## Appendix. The sign of the static dielectric function: limits and scaling

### A.1 The forbidden interval

Consider electrons of mass $m$, charge $-e$ and density $n$ in a volume $V$ with a rigid neutralising background. The premises are zero temperature, a nondegenerate, homogeneous and isotropic ground state, wave number $q>0$, and linear response with time dependence $e^{-i\omega t}$ and a finite static limit. In SI units the Coulomb interaction is $v_q=e^2/\varepsilon_0q^2$. The dielectric function $\epsilon(q,\omega)$ is the ratio of the external to the total electrostatic potential, so $1/\epsilon=1+v_q\chi$, where $\chi$ is the density response to the external potential energy.

The external potential can be prescribed at every $q$, so causality makes $1/\epsilon$ analytic in the upper half of the frequency plane. For $\omega>0$ the loss function is

$$L(q,\omega)=-\operatorname{Im}\frac1\epsilon=\frac{\pi v_q}{V}\sum_j|\langle j|\rho_{\mathbf q}|0\rangle|^2\,\delta(\hbar\omega-E_j+E_0)\ge0,$$

where $\rho_{\mathbf q}=\sum_l e^{-i\mathbf q\cdot\mathbf r_l}$ and $|j\rangle$ are the excited states, of energy $E_j>E_0$. Since $\chi$ vanishes at high frequency, the Kramers–Kronig relation reads

$$\frac1{\epsilon(q,z)}=1-\frac2\pi\int_0^\infty\frac{\omega L(q,\omega)}{\omega^2-z^2}\,d\omega,\qquad \operatorname{Im}z>0. \tag{1}$$

The f-sum rule, $\int_0^\infty\omega L\,d\omega=\pi\omega_p^2/2$ with $\omega_p^2=ne^2/\varepsilon_0m$, makes $2\omega L/\pi\omega_p^2$ a probability density. Let $\bar\omega^{-2}$ be the mean of $\omega^{-2}$ over it. The limit $z\to0$ gives, for $\epsilon_s=\epsilon(q,0)$,

$$\frac1{\epsilon_s}=1-\frac2\pi\int_0^\infty L\,\frac{d\omega}{\omega}=1-\frac{\omega_p^2}{\bar\omega^2}<1. \tag{2}$$

Thus $\epsilon_s>1$ if $\bar\omega>\omega_p$, and $\epsilon_s<0$ if $\bar\omega<\omega_p$. The interval $0\le\epsilon_s\le1$ is forbidden, and a change of sign passes through $1/\epsilon_s=0$.

By Eq. (1), $1/\epsilon(q,i\nu)$ rises monotonically from $1/\epsilon_s$ to 1 as $\nu$ runs from 0 to infinity. When $\epsilon_s<0$ it crosses zero, so $\epsilon$ has a pole in the upper half-plane and does not itself obey a relation of the form (1).

### A.2 Dimensional analysis

The five quantities $\hbar$, $m$, $e^2/\varepsilon_0$, $n$ and $q$ involve three dimensions and so form two independent pure numbers. With $k_F=(3\pi^2n)^{1/3}$, $E_F=\hbar^2k_F^2/2m$, the Bohr radius $a_0$ and $4\pi(r_sa_0)^3/3=1/n$, we choose

$$x=\frac{q}{2k_F},\qquad \lambda=\frac1{\pi k_Fa_0}=\left(\frac4{9\pi}\right)^{1/3}\frac{r_s}{\pi}.$$

Then $(\hbar\omega_p/E_F)^2=16\lambda/3$. The static Lindhard response $\chi_0$ of free electrons gives

$$Q=-v_q\chi_0=\frac{\lambda F(x)}{x^2},\qquad F=\frac12+\frac{1-x^2}{4x}\ln\left|\frac{1+x}{1-x}\right|.$$

Expanding the logarithm yields

$$F=1-\sum_{k=1}^\infty\frac{x^{2k}}{4k^2-1}\quad(x\le1),\qquad F=\sum_{k=1}^\infty\frac{x^{-2k}}{4k^2-1}\quad(x\ge1), \tag{3}$$

so $F$ is positive and decreases from 1 to 0.

Define the static local-field factor $G$ by $1/\chi=1/\chi_0-v_q(1-G)$. Then

$$\epsilon_s=1+\frac{Q}{1-GQ},\qquad \frac{\bar\omega^2}{\omega_p^2}=1-G+\frac1Q. \tag{4}$$

The bound (2) becomes $G<1+1/Q$, and $\epsilon_s$ is negative for $1/Q<G<1+1/Q$.

### A.3 A model for all wave numbers

We take the Hartree–Fock energy per electron, $E_F(3/5-3\lambda/2)$. Its two terms contribute to the energy density $u$ as $n^{5/3}$ and $n^{4/3}$, so the electronic bulk modulus is

$$B_e=n^2\frac{d^2u}{dn^2}=\frac23nE_F(1-\lambda).$$

The compressibility sum rule, $\epsilon_s\to n^2v_q/B_e$ as $q\to0$, then requires $G\to x^2$. We adopt the interpolation $G=x^2/(1+x^2/g)$ with an assumed saturation value $g$ = 0.5. The results below belong to this model. Because $G<g<1$, it satisfies the bound (2) at every $x$ and $\lambda$. Equation (4) becomes

$$\epsilon_s=1+\frac{\lambda}{x^2D},\qquad D(x)=\frac1{F(x)}-\frac{\lambda}{1+x^2/g}. \tag{5}$$

The function $D$ increases monotonically from $1-\lambda$ to infinity. For $\lambda<1$, therefore, $\epsilon_s>1$ at all $q$. For $\lambda>1$, that is for $r_s$ above 6.03, $D$ has a single zero $x_0$, and $\epsilon_s<0$ for $x<x_0$.

The reduced wave number $x$ is varied in the plot of $1/\epsilon_s$ from Eq. (5), with $g$ = 0.5 held fixed, for the density of aluminium ($\lambda$ = 0.343), the threshold $\lambda=1$ and the stronger couplings $\lambda=3$ and 6. Above the threshold, $1/\epsilon_s$ is negative at long waves and passes through zero at $x_0$, which moves outward as $\lambda$ grows. At short waves every curve rises towards the bound $1/\epsilon_s=1$ from below and so never enters the forbidden interval.

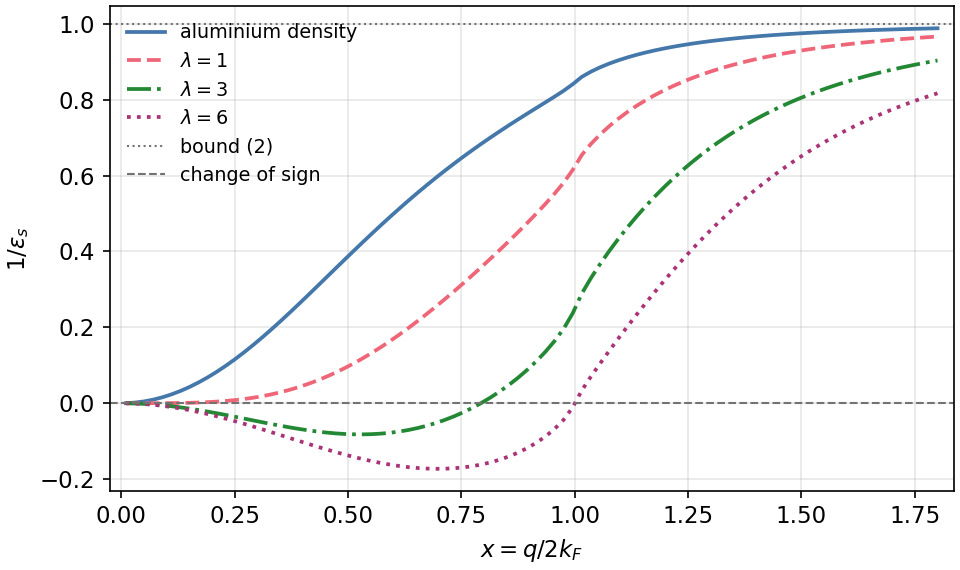

### A.4 Limits in wave number

**Long waves.** Equation (3) gives $D=1-\lambda+bx^2+O(x^4)$ with $b=1/3+\lambda/g$. For $\lambda\ne1$,

$$\epsilon_s=\frac{\lambda}{(1-\lambda)x^2}+1-\frac{\lambda b}{(1-\lambda)^2}+O(x^2). \tag{6}$$

This expansion requires $x\ll1$ and $x\ll x_1$, where $x_1=(|1-\lambda|/b)^{1/2}$ is the point at which the two leading terms of $D$ have equal magnitude. Near $\lambda=1$ an intermediate range $x_1\ll x\ll1$ opens, in which $\epsilon_s\simeq\lambda/bx^4$.

**Near $q=2k_F$.** For $x=1+\delta$ we have $F=1/2+(\delta/2)\ln|\delta|+O(\delta)$. Provided that $D(1)=2-\lambda g/(1+g)$ is nonzero,

$$\epsilon_s=1+\frac{\lambda}{D(1)}+\frac{2\lambda}{D(1)^2}\,\delta\ln|\delta|+O(\delta).$$

The function is continuous there, with a logarithmically infinite slope.

**Short waves.** For $x\gg1$ and $x^2\gg\lambda g$, Eq. (3) gives $D=3x^2-3/5+O(x^{-2})$, so

$$\epsilon_s=1+\frac{\lambda}{3x^4}\left[1+\frac1{5x^2}+O(x^{-4})\right]. \tag{7}$$

Neither displayed term depends on $g$. The leading term equals $(2m\omega_p/\hbar q^2)^2$, so $\bar\omega$ approaches the recoil frequency $\hbar q^2/2m$ while $\epsilon_s$ approaches the forbidden interval from above.

### A.5 Limits in coupling

**Weak coupling.** Since $GQ\le\lambda$, the series $\epsilon_s=1+Q+GQ^2+\dots$ converges at every $x$ for $\lambda<1$. Define the screening crossover $x_s$ by $\epsilon_s=2$, that is, $x_s^2D(x_s)=\lambda$. Iterating the small-$x$ form of $D$ gives

$$x_s^2=\lambda\left[1+\frac{2\lambda}{3}+O(\lambda^2)\right].$$

For $\lambda\ll1$ there are thus three regimes. Screening is strong for $x\ll\lambda^{1/2}$, weak with $\epsilon_s-1\simeq\lambda/x^2$ for $\lambda^{1/2}\ll x\ll1$, and described by Eq. (7) for $x\gg1$.

**Threshold.** Just above $\lambda=1$, the condition $D=0$ places the edge of the negative range at

$$x_0^2=\frac{\lambda-1}{1/3+1/g}+O\big((\lambda-1)^2\big).$$

**Strong coupling.** For $\lambda\gg1$ the same condition reads $x_0^4+(g-1/5)x_0^2+O(1)=g\lambda/3$, whence

$$x_0^2=\left(\frac{g\lambda}{3}\right)^{1/2}-\frac12\left(g-\frac15\right)+O(\lambda^{-1/2}).$$

The negative range therefore widens as $r_s^{1/4}$ in units of $k_F$. At fixed $x$, Eq. (4) gives $\epsilon_s=1-1/G-1/(G^2Q)+O(\lambda^{-2})$, whose limit is negative because $G<1$.

### A.6 Numbers at the density of aluminium

For $r_s$ = 2.07 we find $k_F$ = 17.5 nm⁻¹, $E_F$ = 11.7 eV, $\hbar\omega_p$ = 15.8 eV and $\lambda$ = 0.343. As $\lambda<1$, the model has $\epsilon_s>1$ at all $q$. The crossovers $x_s$ = 0.601 and $x_1$ = 0.802 both lie between 1/2 and 1, so neither intermediate regime has room to develop.

| $x$ | $\epsilon_s-1$, Eq. (5) | From Eq. (6) | From Eq. (7) | $\hbar\bar\omega$ (eV) |
|---|---|---|---|---|
| 1/8 | 32.7 | 32.6 | – | 16.1 |
| 1/4 | 7.67 | 7.55 | – | 16.8 |
| 1/2 | 1.58 | 1.28 | – | 20.2 |
| 1 | 0.182 | – | 0.137 | 40.3 |
| 2 | 0.00758 | – | 0.00751 | 182 |
| 4 | 4.53 × 10⁻⁴ | – | 4.53 × 10⁻⁴ | 744 |

### A.7 A deformable background

Now let the background be a continuum whose charge density changes by $e\,\delta n_i$ and which has a short-range modulus $B_i$. We take $B_e>0$ and $q\ll k_F$, and assume no gradient terms and no short-range coupling between electrons and background. With $W=n^2v_q$ and an external charge density $e\,n_x$, the energy density is

$$\frac1{2n^2}\left[B_e\,\delta n_e^2+B_i\,\delta n_i^2+W(\delta n_i-\delta n_e+n_x)^2\right].$$

A neutral compression has the longitudinal modulus $M=B_e+B_i$, taken to be positive. Minimising over $\delta n_e$ and $\delta n_i$ gives the ratio of external to total charge,

$$\epsilon_{\rm tot}=1+W\left(\frac1{B_e}+\frac1{B_i}\right),\qquad \lim_{q\to0}\frac{\epsilon_{\rm tot}}{\epsilon_s}=\frac{M}{M-B_e}. \tag{8}$$

This limit is $1+B_e/M+\dots$ for $M\gg B_e$ and $-(M/B_e)(1+M/B_e+\dots)$ for $M\ll B_e$. It changes sign at $M=B_e$.

Stability requires a positive determinant of the quadratic form, $B_eB_i+WM=B_eB_i\,\epsilon_{\rm tot}>0$. For $M<B_e$ we have $B_i<0$, so a stable state has $\epsilon_{\rm tot}<0$. Explicitly,

$$\epsilon_{\rm tot}=1-\frac{q_*^2}{q^2},\qquad q_*^2=\frac{n^2e^2M}{\varepsilon_0B_e(B_e-M)},$$

and this expression reaches the forbidden interval at the wave number $q_*$ where the determinant vanishes.

For $M$ we insert the longitudinal moduli of aluminium, formed from the compiled room-temperature values $C_{11}$ = 106.75 GPa, $C_{12}$ = 60.41 GPa and $C_{44}$ = 28.34 GPa (Blaschke). The electron model gives $B_e$ = 149 GPa.

| Direction | $M$ | $M$ (GPa) | $M/(M-B_e)$ | $q_*/k_F$ |
|---|---|---|---|---|
| [100] | $C_{11}$ | 107 | −2.53 | 2.30 |
| [111] | $(C_{11}+2C_{12}+4C_{44})/3$ | 114 | −3.21 | 2.59 |

In both directions $M<B_e$ and $q_*>k_F$. At the density of aluminium the model thus lies on the branch $\epsilon_s>1$ with a rigid background, and is stable on the branch $\epsilon_{\rm tot}<0$ for $q\ll k_F$ with the deformable one.